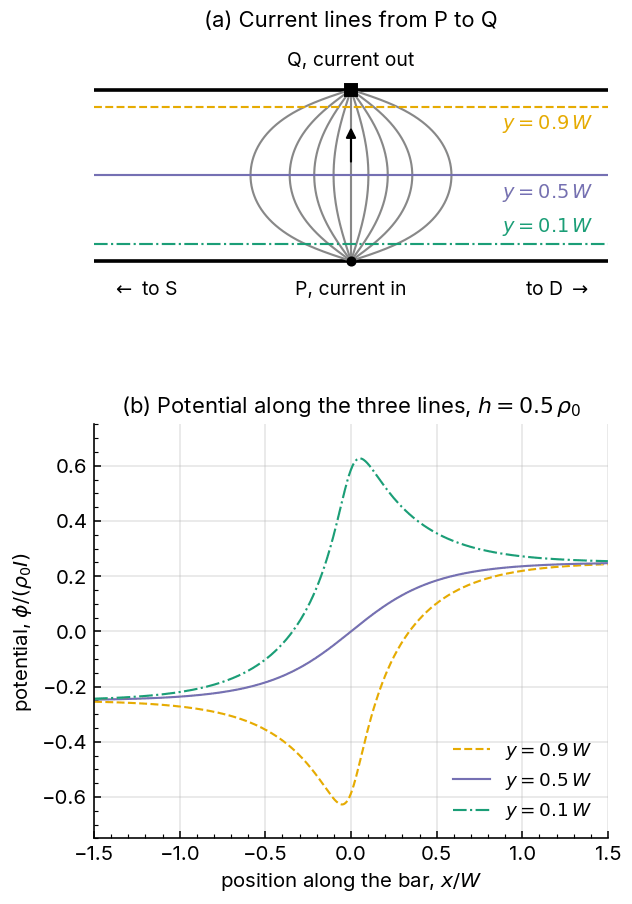

# A voltage where no current goes

A thin conducting bar of width $W$ lies in a perpendicular magnetic field. Current $I$ enters at P and leaves at Q; contacts S and D, far beyond the drawing, carry no net current. The potential is calculated for a uniform sheet with point contacts, sheet resistance $\rho_0$ and Hall resistance $h$.

## Following the middle line

**1. Many expect a voltage between two contacts only if current flows from one to the other. Do S and D agree?**

No. In panel (b), the three curves merge towards a common level on the left and another on the right. Read both levels and subtract. In units of $\rho_0 I$, the difference is the number in the panel's title, so the voltage between D and S is $hI$.

The cause is the current *across* the bar. The magnetic force pushes its carriers sideways, and an electric field along the bar balances that push. The slope of the potential contains both this Hall part and the ordinary resistive part:

$$\frac{\partial\phi}{\partial x}=hJ_y-\rho_0J_x,$$

where $J_x$ and $J_y$ are the currents per unit width along and across the bar.

**2. What fraction of the current passes between the two outermost grey lines?**

Use the purple line at mid-height. Every grey line crosses it vertically, so $J_x=0$ there and the slope of the purple curve is $hJ_y$ alone. Its rise between two positions therefore measures the current crossing between them.

The outermost lines cross at $x\approx\pm0.6\,W$. Read the purple curve at these two positions and divide the rise between them by the full rise from question 1. You should get about four fifths. The remaining fifth flows outside the drawn lines.

## Closer to the contact

**3. The green curve climbs over a peak near P. Why does it still end at the same level as the purple one?**

Near P the current fans out, to the left on one side and to the right on the other. The resistive part of the potential thus climbs towards P and falls equally far beyond it. Over the whole line it cancels. The Hall part does not, because all the current crosses the green line upwards, just as it crosses the purple one.

**4. Where exactly should the green peak lie?**

Directly above P, $J_x=0$ by symmetry, but $hJ_y$ is positive, so the curve is still rising. The peak comes where the two parts of the slope balance:

$$\frac{J_x}{J_y}=\frac{h}{\rho_0}=0.5.$$

Close to P the current spreads almost radially, so $J_x/J_y\approx x/y$. With $y=0.1\,W$, this gives $x\approx0.05\,W$. Check it against the curve.

Reversing the magnetic field changes the sign of $h$ and moves the peak equally far to the other side of P. The small sideways shift of the peak thus reveals the ratio $h/\rho_0$, and its direction gives the sign of $h$.